# Spin projection of a UHF determinant: the proton coupling of methyl

## Problem

Model CH$_3$ as a planar radical with seven valence electrons. One electron occupies the carbon orbital $p$ perpendicular to the plane. Each bond $b=1,2,3$ holds two electrons in a carbon hybrid $c_b$ and a hydrogen orbital $s_b$. The orbitals are real and orthonormal, and spins are in units of $\hbar$. With $n$ for occupation numbers, the Hamiltonian is

$$
\hat H=\sum_{b=1}^{3}\Big[-t\sum_{\sigma}\big(c_{b\sigma}^\dagger s_{b\sigma}+s_{b\sigma}^\dagger c_{b\sigma}\big)+U\big(n_{c_b\uparrow}n_{c_b\downarrow}+n_{s_b\uparrow}n_{s_b\downarrow}\big)-2K\,\hat{\mathbf S}_{c_b}\!\cdot\hat{\mathbf S}_p\Big].
$$

All data are assumed parameters, so the results are those of the model:

- hopping energy $t$ = 5 eV;
- on-site repulsion $U$ = 4 eV;
- exchange integral between $p$ and each hybrid, $K$ = 1 eV;
- nuclear $g$ factor $g_N$ = 5.6;
- at proton $b$, $s_b^2=1/(\pi a_0^3)$ with $a_0$ the Bohr radius, and all other orbitals vanish.

The isotropic coupling $a$ is the frequency in the Fermi contact term $ha\,\hat{\mathbf I}\cdot\hat{\mathbf S}$. For a nucleus at $\mathbf R$,

$$
a=\frac{2\mu_0}{3h}\,g_e\mu_B\,g_N\mu_N\,\frac{\rho(\mathbf R)}{2S}.\tag{1}
$$

Here $g_e>0$, and the spin density $\rho$ is the $\alpha$ density minus the $\beta$ density in the state with $M=S$. It integrates to $2S$.

1. Find the unrestricted Hartree–Fock (UHF) orbital splitting and the proton coupling to first order in $K$.
2. For general $S$, show that projection onto spin $S$, or annihilation of spin $S+1$, at fixed orbitals multiplies the first-order spin polarisation by $S/(S+1)$.
3. Find the projected proton coupling and the quartet weight that was removed.
4. Find the next term of the projected coupling in powers of the splitting.
5. Compare with the ground eigenstate of $\hat H$ to first order in $K$.

## Solution

### 1. The UHF coupling

The three bonds are equivalent; drop the index $b$ where one bond is meant. Define the hydrogen spin population $m=\langle\hat m\rangle$, with $\hat m=n_{s\uparrow}-n_{s\downarrow}$. Then $\rho(\mathbf R)=m/(\pi a_0^3)$, and for $S=\tfrac12$ equation (1) becomes

$$
a=A_0\,m,\qquad A_0=\frac{2\mu_0}{3h}\,g_e\mu_B\,g_N\mu_N\cdot\frac{1}{\pi a_0^3}.
$$

In numbers, $A_0$ = 664.1 MHz Å$^3$ × 2.148 Å$^{-3}$ = 1426 MHz.

Give the $p$ electron spin $\alpha$. Its exchange field shifts $c$ relative to $s$ by equal and opposite amounts for the two spins. Accordingly, rotate the bonding orbital $\phi=(c+s)/\sqrt2$ toward the antibonding orbital $\chi=(c-s)/\sqrt2$ by opposite angles:

$$
\psi^{\alpha}=\phi\cos\theta+\chi\sin\theta,\qquad \psi^{\beta}=\phi\cos\theta-\chi\sin\theta.\tag{2}
$$

The angle $\theta$ measures the orbital splitting. The site occupations are

$$
\langle n_{c\uparrow}\rangle=\langle n_{s\downarrow}\rangle=\tfrac12(1+\sin2\theta),\qquad
\langle n_{c\downarrow}\rangle=\langle n_{s\uparrow}\rangle=\tfrac12(1-\sin2\theta).
$$

Hence $m=-\sin2\theta$ and $\langle\hat{\mathbf S}_c\cdot\hat{\mathbf S}_p\rangle=\tfrac14\sin2\theta$. Each electron has hopping energy $-t\cos2\theta$, so the energy per bond is

$$
E(\theta)=-2t\cos2\theta+\tfrac12U\cos^22\theta-\tfrac12K\sin2\theta.
$$

Setting $dE/d\theta=0$ gives

$$
(4t-2U\cos2\theta)\tan2\theta=K.\tag{3}
$$

The data satisfy $U<2t$, so the minimum at $K=0$ is the unsplit one, $\theta=0$. The left side of (3) is odd in $\theta$, so $\theta$ has no term in $K^2$. To first order,

$$
\theta=\frac{K}{8t-4U},\qquad m_{\rm UHF}=-2\theta=-\frac{K}{4t-2U}.\tag{4}
$$

Thus $\theta$ = 1 eV / (24 eV) = 0.0417; the numerical root of (3) is 0.0415. With the first-order angle, used from here on, $m_{\rm UHF}$ = −0.0833 and

$a_{\rm UHF}$ = 1426 MHz × (−0.0833) = **−119 MHz**.

The sign is negative: exchange draws $\alpha$ spin onto the carbon hybrid and leaves $\beta$ spin on the hydrogen.

### 2. Projection for general spin

**Premises.** Take a UHF determinant $\Psi$ of real orbitals with $N_\alpha-N_\beta=2S\ge1$. By the pairing theorem it can be written with $2S$ unpaired $\alpha$ orbitals $u_j$ and pairs of the form (2), with angles $\theta_b$. All $u_j,\phi_b,\chi_b$ are orthonormal. Expand in the $\theta_b$ and keep the orbitals fixed during projection. The projected spin density is the expectation value in the normalised projected state.

**One pair.** Multiplying out (2),

$$
\psi^{\alpha\dagger}_\uparrow\psi^{\beta\dagger}_\downarrow|0\rangle=\cos^2\!\theta\,|\phi^2\rangle-\sin^2\!\theta\,|\chi^2\rangle+\sqrt2\sin\theta\cos\theta\,|T_0\rangle,\tag{5}
$$

where $|\phi^2\rangle=\phi_\uparrow^\dagger\phi_\downarrow^\dagger|0\rangle$ and $|\chi^2\rangle=\chi_\uparrow^\dagger\chi_\downarrow^\dagger|0\rangle$ are singlets, and

$$
|T_0\rangle=\tfrac1{\sqrt2}\big(\chi_\uparrow^\dagger\phi_\downarrow^\dagger+\chi_\downarrow^\dagger\phi_\uparrow^\dagger\big)|0\rangle
$$

is the $M=0$ component of a triplet.

**The determinant.** The unpaired electrons form the spin state $|S,S\rangle$. The product of this state with the pair states (5) is

$$
\Psi=\Psi_0+\sqrt2\sum_b\theta_bX_b+O(\theta^2).\tag{6}
$$

$\Psi_0$ is the restricted open-shell determinant, of pure spin $S$. In $X_b$ the pair $|\phi_b^2\rangle$ is replaced by $|T_0\rangle$, so the spin state of $X_b$ is $|1,0\rangle|S,S\rangle$.

**Spin content of $X_b$.** Coupling spin 1 to spin $S$ with $M=S$ allows total spin $S$ or $S+1$. Let $\hat P$ project onto total spin $S$, and put $f=\langle X_b|\hat P|X_b\rangle$. The spin vector of the pair has zero expectation value in $|T_0\rangle$, so the cross term in $\hat S^2$ drops out and $\langle X_b|\hat S^2|X_b\rangle=S(S+1)+2$. Therefore

$$
f\,S(S+1)+(1-f)(S+1)(S+2)=S(S+1)+2.
$$

This gives $1-f=1/(S+1)$. In the Clebsch–Gordan notation $\langle j_1m_1\,j_2m_2|JM\rangle$,

$$
f=\langle1\,0\;S\,S|S\,S\rangle^2=\frac{S}{S+1}.\tag{7}
$$

**Annihilation.** The operator

$$
\hat A=\frac{(S+1)(S+2)-\hat S^2}{2(S+1)}\tag{8}
$$

has eigenvalue 1 for spin $S$ and 0 for spin $S+1$. No other spin occurs in (6) through first order. Hence $\hat A\Psi$ and $\hat P\Psi$ agree to that order:

$$
\hat P\Psi=\Psi_0+\sqrt2\sum_b\theta_b\,\hat PX_b+O(\theta^2).
$$

Spin operators leave the occupations of the spatial orbitals unchanged. So $\hat PX_b$ is orthogonal to $\Psi_0$, and the norm is $1+O(\theta^2)$.

**Spin density.** In the orthonormal orbitals $k,l$ the operator is

$$
\hat\rho(\mathbf r)=\sum_{k,l}k(\mathbf r)\,l(\mathbf r)\,\big(k_\uparrow^\dagger l_\uparrow-k_\downarrow^\dagger l_\downarrow\big).
$$

At zeroth order, $\langle\Psi_0|\hat\rho|\Psi_0\rangle=\sum_ju_j^2$. At first order we need the part of $\hat\rho\,\Psi_0$ with the orbital occupations of $X_b$. It comes from the term that moves an electron from $\phi_b$ to $\chi_b$:

$$
\phi_b\chi_b\,\big(\chi_{b\uparrow}^\dagger\phi_{b\uparrow}-\chi_{b\downarrow}^\dagger\phi_{b\downarrow}\big)\Psi_0=\sqrt2\,\phi_b\chi_b\,X_b.
$$

It follows that

$$
\langle\Psi_0|\hat\rho|X_b\rangle=\sqrt2\,\phi_b\chi_b,\qquad
\langle\Psi_0|\hat\rho\,\hat P|X_b\rangle=\sqrt2\,f\,\phi_b\chi_b.
$$

Each element enters twice, once from the bra and once from the ket, with coefficient $\sqrt2\,\theta_b$. Up to terms of order $\theta^2$,

$$
\rho_{\rm UHF}=\sum_ju_j^2+4\sum_b\theta_b\,\phi_b\chi_b,
$$

$$
\boxed{\;\rho_{\rm proj}=\sum_ju_j^2+\frac{S}{S+1}\cdot4\sum_b\theta_b\,\phi_b\chi_b\;}\tag{9}
$$

The direct density of the unpaired orbitals is unchanged. The polarisation part is multiplied at every point by $S/(S+1)$: $\tfrac13$ for a doublet, $\tfrac12$ for a triplet, $\tfrac35$ for a quartet. Each product $\phi_b\chi_b$ integrates to zero, so both densities integrate to $2S$.

Both bra and ket must be projected for (9) to hold. In the mixed quotient $\langle\Psi|\hat\rho\hat P|\Psi\rangle/\langle\Psi|\hat P|\Psi\rangle$ one of the two cross terms is unprojected, and the factor is $(1+f)/2$, or $\tfrac23$ for a doublet.

### 3. The projected coupling

For methyl, $S=\tfrac12$ and the unpaired orbital is $p$, which vanishes at the protons. The whole coupling is therefore polarisation. At a proton $\phi\chi=\tfrac12(c^2-s^2)=-\tfrac12s^2$, and (9) gives

$$
m_{\rm proj}=-\tfrac23\theta=-\frac{K}{3(4t-2U)}.\tag{10}
$$

So $m_{\rm proj}$ = −0.0278 and

$a_{\rm proj}$ = $\tfrac13$ × (−119 MHz) = **−39.6 MHz**.

By (6), each of the three $X_b$ has weight $2\theta^2$ in $\Psi$, and the fraction $1-f=\tfrac23$ of it is quartet. To lowest order the quartet weight is

$$
w_Q=3\cdot2\theta^2\cdot\tfrac23=4\theta^2.
$$

The quartet eigenvalue of $\hat S^2$ exceeds the doublet one by 3, so $\langle\hat S^2\rangle_{\rm UHF}=\tfrac34+12\theta^2$ to this order. In numbers, $w_Q$ = 0.694 % and $\langle\hat S^2\rangle_{\rm UHF}$ = 0.771.

Removing this weight removes two thirds of the coupling. The weight is quadratic in the quartet amplitude, whereas the spin density contains a doublet–quartet cross term that is linear in it.

### 4. The next order in the splitting

Write $\Psi=\Psi_0+\Psi_1+\Psi_2+\dots$ by powers of $\theta$, and let $\hat m$ refer to bond $b$. The operator $\hat S^2$ commutes with the squared spin of each bond, so $\hat P$ and $\hat A$ keep singlet bonds singlet and triplet bonds triplet. There are three possible second-order contributions.

- **Normalisation.** The norm changes at order $\theta^2$. Since $m$ starts at order $\theta$, this affects $m$ at order $\theta^3$.
- **Cross term with $\Psi_2$.** The state $\hat m\Psi_0=-X_b/\sqrt2$ has one triplet bond. By (5), the terms of $\Psi_2$ have none or two. The cross term vanishes.
- **Diagonal term in $\hat P\Psi_1$.** The operator $\hat m$ has zero expectation value in a singlet of bond $b$ and cannot change the spin of another bond. This leaves $2\theta^2\langle\hat PX_b|\hat m|\hat PX_b\rangle$.

For $S=M=\tfrac12$, equation (8) reads $\hat A=1-\tfrac13\hat S_-\hat S_+$. With an arrow for the spin of the $p$ electron and $T_+$ for the $M=1$ triplet component,

$$
\hat PX_b=\tfrac13\,|T_0\uparrow\rangle-\tfrac{\sqrt2}{3}\,|T_+\downarrow\rangle.\tag{11}
$$

The hydrogen spin population is 0 in $T_0$ and 1 in $T_+$. The diagonal term is therefore $2\theta^2\cdot\tfrac29$, and

$$
m_{\rm proj}=-\tfrac23\theta+\tfrac49\theta^2+O(\theta^3).
$$

The UHF value $-\sin2\theta$ has no quadratic term, so

$$
\frac{a_{\rm proj}}{a_{\rm UHF}}=\frac13\Big(1-\frac23\theta\Big)+O(\theta^2).
$$

The ratio becomes 0.324. The quadratic term adds 1.10 MHz and gives $a_{\rm proj}$ = **−38.5 MHz**, a reduction in magnitude of 2.8 %.

### 5. The eigenstate to first order in $K$

At $K=0$ the bonds are independent. The ground state $G$ of one bond mixes the covalent singlet with the symmetric ionic singlet,

$$
\tfrac1{\sqrt2}\big(c_\uparrow^\dagger s_\downarrow^\dagger+s_\uparrow^\dagger c_\downarrow^\dagger\big)|0\rangle,\qquad
\tfrac1{\sqrt2}\big(c_\uparrow^\dagger c_\downarrow^\dagger+s_\uparrow^\dagger s_\downarrow^\dagger\big)|0\rangle.
$$

In this basis the Hamiltonian is

$$
\begin{pmatrix}0&-2t\\-2t&U\end{pmatrix}.
$$

Its lower eigenvalue is $-\Delta$, and the covalent weight in $G$ is $\gamma$:

$$
\Delta=\tfrac12\Big(\sqrt{U^2+16t^2}-U\Big),\qquad
\gamma=\tfrac12\Big(1+\frac{U}{\sqrt{U^2+16t^2}}\Big).
$$

The triplet has energy zero and so lies $\Delta$ above $G$.

The operator $\hat m$ annihilates the ionic state and turns the covalent singlet into $-T_0$. Hence $\hat mG=-\sqrt\gamma\,T_0$. The total $z$ spin of the bond annihilates $G$, so $\hat S_c^zG=\tfrac12\sqrt\gamma\,T_0$. The exchange term then has the matrix element

$$
\langle T_0\uparrow|-2K\,\hat{\mathbf S}_c\cdot\hat{\mathbf S}_p\,|G\uparrow\rangle=-\tfrac12K\sqrt\gamma.
$$

The unperturbed ground state is nondegenerate in the sector $M=\tfrac12$. First-order perturbation theory admixes $|T_0\uparrow\rangle$ with amplitude $K\sqrt\gamma/(2\Delta)$. The accompanying admixture of $|T_+\downarrow\rangle$ is orthogonal to $\hat m|G\uparrow\rangle$ and does not contribute to $m$ at this order. Thus

$$
m_{\rm eig}=2\cdot\frac{K\sqrt\gamma}{2\Delta}\cdot(-\sqrt\gamma)=-\frac{K\gamma}{\Delta}.\tag{12}
$$

With $\Delta$ = 8.20 eV and $\gamma$ = 0.598, the three first-order results are:

| State | Equation | $m$ | $a$ / MHz |
|---|---|---|---|
| UHF determinant | (4) | −0.0833 | −119 |
| Projected or annihilated, fixed orbitals | (10) | −0.0278 | −39.6 |
| Ground eigenstate of $\hat H$ | (12) | −0.0730 | −104 |

For these data the eigenstate value lies between the other two and nearer to the UHF value.

Does this comparison hold at other values of the repulsion? The plot shows the three couplings to first order in $K$ against $U$, with $t$ = 5 eV and $K$ = 1 eV held fixed. The UHF curve starts on the eigenstate curve at $U=0$ but falls away ever faster as $U$ approaches $2t$, where (4) diverges, so that the projected value is the closer one at the largest $U$ shown.

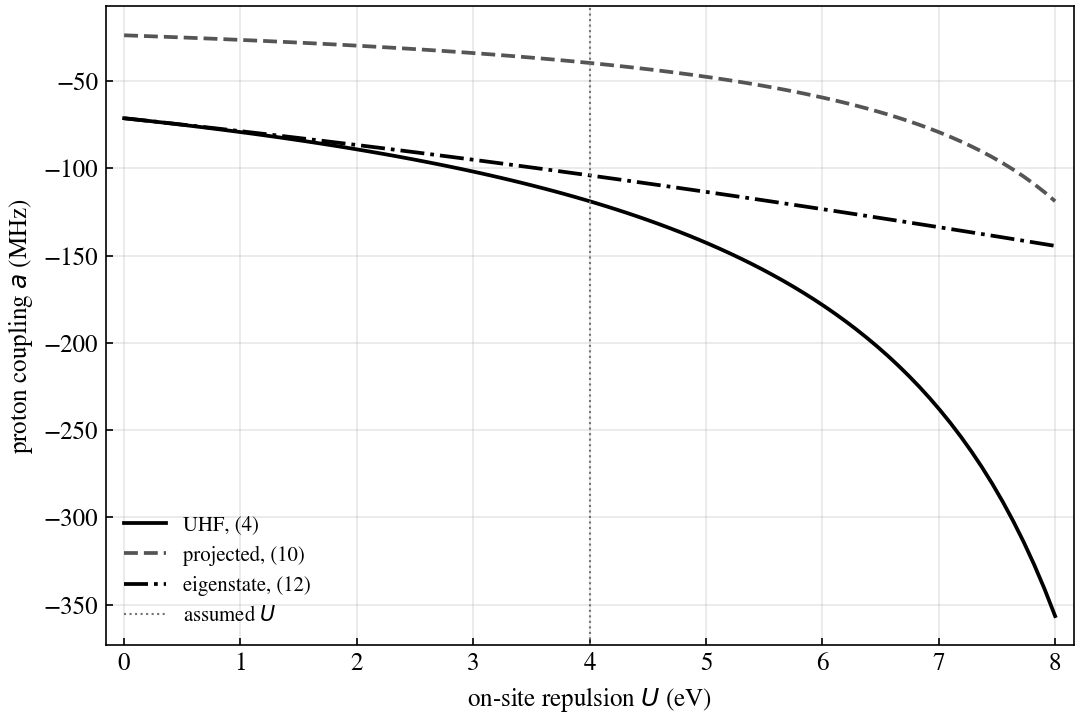

The limit $U=0$ shows how projection can move the coupling away from the eigenstate value. There $\gamma=\tfrac12$ and $\Delta=2t$, so (4) and (12) both give $m=-K/(4t)$. The UHF determinant then has the correct first-order amplitude of $|T_0\uparrow\rangle$ and lacks the $|T_+\downarrow\rangle$ term needed for a doublet. By (11), projection supplies such a term but cuts the $|T_0\uparrow\rangle$ amplitude to one third. The projected state is a pure doublet with one third of the eigenstate's first-order coupling.